# One global vector and the dipole strength of Li⁺ 1s4f

The attempt in Section 2 is wrong. It assumes that a Gaussian with one global vector can have parity $(-1)^{L+1}$, and it loses a whole dipole channel of Li⁺ 1s4f.

## 1. Conventions and model

I use atomic units, a nucleus fixed at the origin and no spin-dependent interaction. The column $r=(\mathbf r_1,\dots,\mathbf r_n)^T$ holds the electron positions, with $n=2$ for Li⁺. Matrices act on the electron index, so $r^TA_kr=\sum_{ij}(A_k)_{ij}\,\mathbf r_i\cdot\mathbf r_j$. A basis function with the global vector $\mathbf v=u_k^Tr$ is

$$\phi_k^{LM}=\mathcal Y_{LM}(\mathbf v)\,e^{-r^TA_kr},\qquad \mathcal Y_{LM}(\mathbf v)=|\mathbf v|^L\,Y_{LM}(\hat{\mathbf v}). \tag{1}$$

Here $A_k$ is real, symmetric and positive definite, $u_k$ is real and nonzero, and $Y_{LM}$ is normalised on the unit sphere. I call the parity $(-1)^L$ natural and $(-1)^{L+1}$ unnatural. For a pair of functions I write

$$A=A_k+A_l,\qquad S_0=\left(\frac{\pi^n}{\det A}\right)^{3/2},\qquad \rho=\tfrac12\,u_k^TA^{-1}u_l ,$$

where $S_0$ is the overlap of the two spherical Gaussians.

I model 1s4f by one normalised function of type (1), with $u_k=(0,1)^T$ and $A_k=\mathrm{diag}(a,b)$:

$$\psi_M=\mathcal N\,\mathcal Y_{3M}(\mathbf r_2)\,e^{-ar_1^2-br_2^2}.$$

The inner electron sees the nuclear charge $Z$ = 3, and the outer one sees this charge reduced by an assumed screening of 1. An orbital $\mathcal Y_{\ell m}(\mathbf x)e^{-\beta x^2}$ in the potential $-\zeta/x$ has $\langle x^2\rangle=(2\ell+3)/(4\beta)$ and the mean energy

$$\tfrac12(2\ell+3)\beta-\zeta g_\ell\sqrt{2\beta},\qquad g_\ell=\frac{\Gamma(\ell+1)}{\Gamma(\ell+3/2)} .$$

The minimum lies at $\beta=2[\zeta g_\ell/(2\ell+3)]^2$, which gives $a$ = 2.55 and $b$ = 0.0263. The mean square radii are $R_1=3/(4a)$ = 0.295 and $R_2=9/(4b)$ = 85.6. All numbers below belong to this model.

I want the dipole strength into each final angular momentum $L'$. With $\mathbf d=\mathbf r_1+\mathbf r_2=w^Tr$, $w=(1,1)^T$, and the projector $\Pi_{L'}$ on total orbital angular momentum $L'$, I define

$$W_{L'}=\sum_{i=x,y,z}\left\|\Pi_{L'}\,d_i\,\psi_M\right\|^2 . \tag{2}$$

The operator $\sum_i d_i\Pi_{L'}d_i$ is a scalar, so $W_{L'}$ does not depend on $M$. Both $\psi_M$ and $\mathbf d$ are odd, and the final channels are therefore $D^e$, $F^e$ and $G^e$, with $L'=2,3,4$. The middle one has unnatural parity.

The function $\mathbf d\,\psi_M$ contains the orbital momenta $(\ell_1,\ell_2)=(1,3),(0,2),(0,4)$. Electron exchange $P_{12}$ turns them into $(3,1),(2,0),(4,0)$, which are orthogonal to the first set. The $^1F^o$ and $^3F^o$ functions $(1\pm P_{12})\psi_M/\sqrt2$ thus have the same $W_{L'}$ as $\psi_M$.

## 2. The wrong attempt

**Step 1 (false).** An off-diagonal element of $A_l$ brings in the factor $\exp[-2(A_l)_{12}\,\mathbf r_1\cdot\mathbf r_2]$, which contains Legendre polynomials of every order in the angle between the electrons. From this I assume that the functions (1) can have either parity, and that those with $L=3$ include even functions spanning $F^e$. In all three channels I replace $\Pi_{L'}$ by the projector on the closed span of the functions (1) with $L=L'$.

**Step 2. The channel $L'=3$.** For a unit vector $\mathbf e$ I introduce the generating function

$$G_k(t,\mathbf e)=\exp\left(-r^TA_kr+t\,\mathbf e\cdot u_k^Tr\right).$$

The coefficient of $P_L(x)$ in $x^L$ is $L!/(2L-1)!!$, and lower powers contain no $P_L$. The addition theorem then gives

$$\int d\mathbf e\;Y_{LM}(\mathbf e)\,(\mathbf e\cdot\mathbf v)^m=\begin{cases}0,&m<L,\\ B_L\,\mathcal Y_{LM}(\mathbf v),&m=L,\end{cases}\qquad B_L=\frac{4\pi L!}{(2L+1)!!}. \tag{3}$$

Hence

$$\phi_k^{LM}=\frac1{B_L}\int d\mathbf e\;Y_{LM}(\mathbf e)\,\partial_t^L G_k(t,\mathbf e)\Big|_{t=0}. \tag{4}$$

The product $G_k(t,\mathbf e)\,G_l(t',\mathbf e')$ equals $\exp(-r^TAr+s^Tr)$, where $s=t\,u_k\mathbf e+t'u_l\mathbf e'$ is a column of vectors. Completing the square centres this Gaussian at $A^{-1}s/2$ and leaves the factor $\exp(s^TA^{-1}s/4)$. With $p_k=u_k^TA^{-1}u_k/4$ and $p_l=u_l^TA^{-1}u_l/4$,

$$\langle G_k|G_l\rangle=S_0\exp\left(p_kt^2+p_lt'^2+\rho\,tt'\,\mathbf e\cdot\mathbf e'\right), \tag{5}$$

$$\langle G_k|\mathbf d|G_l\rangle=\tfrac12\,w^TA^{-1}s\;\langle G_k|G_l\rangle . \tag{6}$$

Every term in the expansion of (6) has odd total degree in $t$ and $t'$. A matrix element between two functions with $L=3$ needs the coefficient of $t^3t'^3$, which is zero. I record $W_3=0$.

**Step 3. The channels $L'=2$ and $4$.** Let $\mathbf c=(1,i,0)$, so that $\mathcal Y_{LL}(\mathbf v)\propto(\mathbf c\cdot\mathbf v)^L$. Coupling $\mathbf d$ to $\mathcal Y_{3M}(\mathbf v)$ gives multiplets whose top members, with projection equal to $L'$, are proportional to

$$h_4=(\mathbf c\cdot\mathbf d)(\mathbf c\cdot\mathbf v)^3,\qquad h_2=5(\mathbf v\cdot\mathbf d)(\mathbf c\cdot\mathbf v)^2-2v^2(\mathbf c\cdot\mathbf d)(\mathbf c\cdot\mathbf v).$$

The coefficients in $h_2$ make it harmonic in $\mathbf v$ at fixed $\mathbf d$. A factor $\mathbf c\cdot\mathbf d$ arises from differentiating $(\mathbf c\cdot\mathbf v)^{L'}$ along $u_k\to u_k+\epsilon w$. The factors $\mathbf v\cdot\mathbf d$ and $v^2$ arise from differentiating the Gaussian with respect to $A_k$. Both multiplets are therefore limits of linear combinations of functions (1), and my projector keeps them in full.

The outer-electron part $\mathbf r_2\psi_M$ has squared norm $R_2$. It goes to $\ell_2=\ell-1$ and $\ell+1$ with the weights $\ell/(2\ell+1)=3/7$ and $(\ell+1)/(2\ell+1)=4/7$. The inner-electron part $\mathbf r_1\psi_M$ has squared norm $R_1$. Summed over components and averaged over $M$, it fills the 21 product states of $(1,3)$ evenly, and 5 of their combinations have $L'=2$ while 9 have $L'=4$. The two parts differ in $\ell_1$ and do not interfere, so

$$W_2=\tfrac37R_2+\tfrac5{21}R_1,\qquad W_4=\tfrac47R_2+\tfrac9{21}R_1 . \tag{7}$$

**Wrong answer.** The 1s4f states have no dipole strength into $F^e$, and their total strength is $R_2+\tfrac23R_1$ = 85.814.

## 3. The symptom

The projectors in (2) add up to the identity, so closure requires

$$\sum_{L'}W_{L'}=\langle\psi_M|\,\mathbf d^2\,|\psi_M\rangle=R_1+R_2 . \tag{8}$$

The cross term $2\langle\mathbf r_1\cdot\mathbf r_2\rangle$ vanishes because $\psi_M$ is even in $\mathbf r_1$. Equation (8) gives 85.912, and my sum falls short by $R_1/3$.

Enlarging the basis cannot close this gap, since the zero of Step 2 holds for every $A_l$ and $u_l$. Step 3 kept the channels $L'=2$ and $4$ in full. The missing part of $\mathbf d\,\psi_M$ must then have $L'=3$ and be orthogonal to every function (1).

## 4. The faulty line

The fault is the assumption in Step 1 that the functions (1) can have either parity. Under the inversion $r\to-r$ the quadratic form is unchanged and $\mathbf v\to-\mathbf v$. Since $\mathcal Y_{LM}$ is a homogeneous polynomial of degree $L$,

$$\phi_k^{LM}(-r)=(-1)^L\,\phi_k^{LM}(r) \tag{9}$$

for every $A_k$ and $u_k$. Linear combinations and their limits inherit this parity, and an extra factor $|\mathbf v|^{2K}$ with integer $K\ge0$ leaves it unchanged.

The Legendre argument fails because a term $P_j(\hat{\mathbf r}_1\cdot\hat{\mathbf r}_2)$ takes a factor $(-1)^j$ from each electron, and the two factors multiply to $+1$. My supposed $F^e$ functions were all $F^o$. The zero of Step 2 is the parity selection rule between two odd functions, and it does not determine $W_3$.

## 5. The mended derivation

### Natural parity: the overlap

I keep the functions (1) for natural parity, which includes 1s4f itself. Functions with different $L$ or $M$ are orthogonal by rotational symmetry. For equal $L$ and $M$, I apply (4) to both sides of (5), which selects the coefficient of $t^Lt'^L$.

A contribution to this coefficient that contains $p_k$ or $p_l$ carries a power of $\mathbf e\cdot\mathbf e'$ below $L$, and (3) removes it. The surviving term is $\rho^L(\mathbf e\cdot\mathbf e')^L/L!$. The derivatives supply $(L!)^2$. The double angular integral supplies $B_L$, by (3) and the normalisation of $Y_{LM}$. Therefore

$$\langle\phi_k^{LM}|\phi_l^{LM}\rangle=S_0\,\frac{(L!)^2}{B_L^2}\,\frac{\rho^L}{L!}\,B_L=S_0\,\frac{(2L+1)!!}{4\pi}\,\rho^L . \tag{10}$$

This holds for any $n$ and any integer $L\ge0$, under the conditions on $A_k$ and $u_k$ stated with (1). For the model state $\rho=1/(4b)$, and the normalisation is

$$\mathcal N^{-2}=\left(\frac{\pi^2}{4ab}\right)^{3/2}\frac{7!!}{4\pi}\,\frac1{(4b)^3}.$$

### Natural parity: a change of coordinates

Let $U$ be a real invertible $n\times n$ matrix. Because $u_k^T(Ur)=(U^Tu_k)^Tr$, the function $\phi_k^{LM}(Ur)$ is again of type (1), with

$$A_k\to U^TA_kU,\qquad u_k\to U^Tu_k . \tag{11}$$

If both functions are transformed, $\rho$ is unchanged and $S_0$ acquires the factor $|\det U|^{-3}$. A permutation of electrons is such a $U$, so (10) also gives the exchange overlaps.

For $P_{12}\psi_M$, rule (11) gives the vector $(1,0)^T$ and the matrix $\mathrm{diag}(b,a)$. Its overlap with $\psi_M$ has $A=\mathrm{diag}(a+b,a+b)$ and $\rho=0$, which confirms the factor $1/\sqrt2$ in the singlet and triplet functions. By (9) and (11), symmetrisation cannot produce unnatural parity either.

### Unnatural parity: a second vector

I now take any single normalised function (1) with $L\ge1$, and write $u=u_k$ and $A=2A_k$. Coupling $\mathbf d$ to $\mathcal Y_{LM}(\mathbf v)$ with $L'=L$ gives a top member proportional to

$$(\mathbf c\cdot\mathbf v)^{L-1}\;\mathbf c\cdot(\mathbf v\times\mathbf d). \tag{12}$$

This polynomial has degree $L+1$ in the coordinates, so its parity is $(-1)^{L+1}$. It vanishes if $w$ is proportional to $u$, and thus needs two independent global vectors. In the model $\mathbf v\times\mathbf d=\mathbf r_2\times\mathbf r_1$, and (12) belongs to $(1,3)$ coupled to $F^e$.

To find its strength I split the dipole as

$$\mathbf d=\lambda\mathbf v+\mathbf q,\qquad \lambda=\frac{u^TA^{-1}w}{u^TA^{-1}u}.$$

Under the weight $e^{-r^TAr}$, like Cartesian components of $u^Tr$ and $w^Tr$ have the covariance $u^TA^{-1}w/2$. My choice of $\lambda$ makes $\mathbf q$ and $\mathbf v$ uncorrelated, and as Gaussian variables they are then independent. Each component of $\mathbf q$ has the variance

$$\sigma=\frac12\left[w^TA^{-1}w-\frac{(u^TA^{-1}w)^2}{u^TA^{-1}u}\right].$$

The part $\lambda\mathbf v$ drops out of (12). Multiplying the $2L+1$ normalised functions by the three components of $\mathbf q$ gives $3(2L+1)$ orthogonal functions, each of squared norm $\sigma$. Their span contains one multiplet with $L'=L$, of dimension $2L+1$. Summing over components and averaging over $M$ yields

$$W_{L'=L}=\sigma . \tag{13}$$

By the Cauchy–Schwarz inequality this is positive unless $w$ is proportional to $u$. For the model $A=\mathrm{diag}(2a,2b)$, so

$$W_3=\frac1{4a}=\frac{R_1}{3}.$$

Together with (7), this satisfies the closure relation (8).

## 6. Size of the error for Li⁺ 1s4f

The strengths are in units of $a_0^2$, with $a_0$ the Bohr radius, and apply to both $^1F^o$ and $^3F^o$ in the model.

| Final channel | Parity type | Wrong attempt | Mended |
|---|---|---|---|
| $D^e$ | natural | 36.763 | 36.763 |
| $F^e$ | unnatural | 0 | 0.098 |
| $G^e$ | natural | 49.051 | 49.051 |
| Sum | | 85.814 | 85.912 |

The wrong attempt loses the whole $F^e$ strength, which is one third of the inner electron's contribution. This is 0.114 % of the total. The fraction is below one per cent because the outer electron dominates the sum, with $R_2/R_1$ = 291.

For an energy-weighted measure I assume the oscillator Hamiltonian

$$H_0=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2+2a^2r_1^2+2b^2r_2^2 ,$$

of which $\psi_M$ is an eigenfunction. The oscillator strength of a transition is $\tfrac23$ times its energy times its dipole strength. Since the potential is local, the Thomas–Reiche–Kuhn rule fixes the sum of these at 2, the number of electrons.

Each component of $\mathbf r_1\psi_M$ is an eigenfunction of $H_0$ lying $2a$ above $\psi_M$. The $F^e$ channel therefore carries the oscillator strength

$$f(F^e)=\tfrac23\,(2a)\,\frac1{4a}=\tfrac13 .$$

In this model the wrong attempt gives an oscillator-strength sum of $5/3$ in place of 2, an error of one sixth.

The share of the total that the wrong attempt loses is plotted on a logarithmic axis against the nuclear charge $Z$, for the model 1s4f state with the screening held at 1. The lost share of the dipole strength, $W_3/(R_1+R_2)$, rises with $Z$ as the outer orbital contracts relative to the inner one, but it stays well below one per cent. The lost share of the oscillator strength under $H_0$, $f(F^e)/2$, is one sixth at every $Z$.

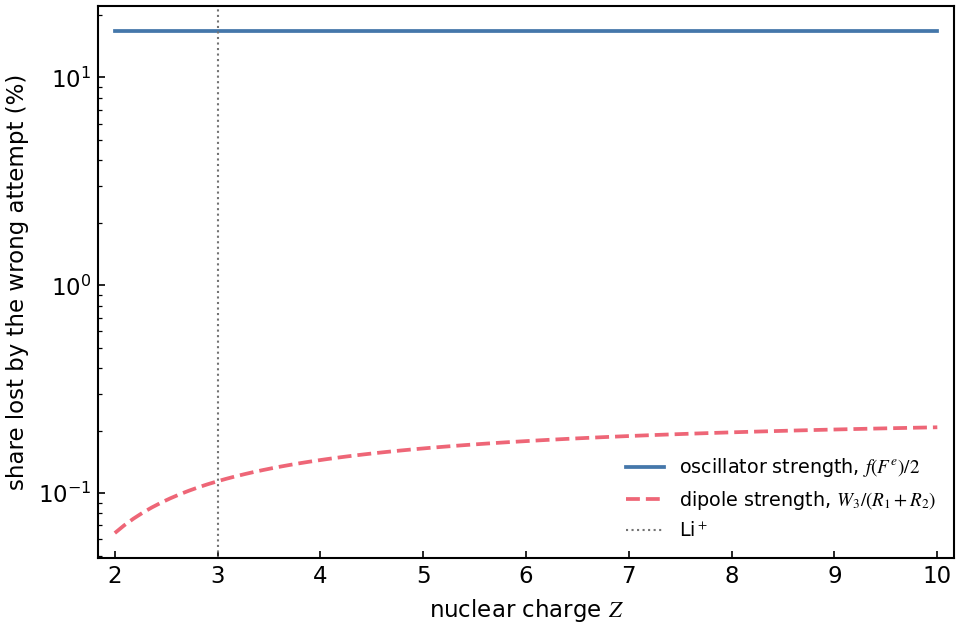

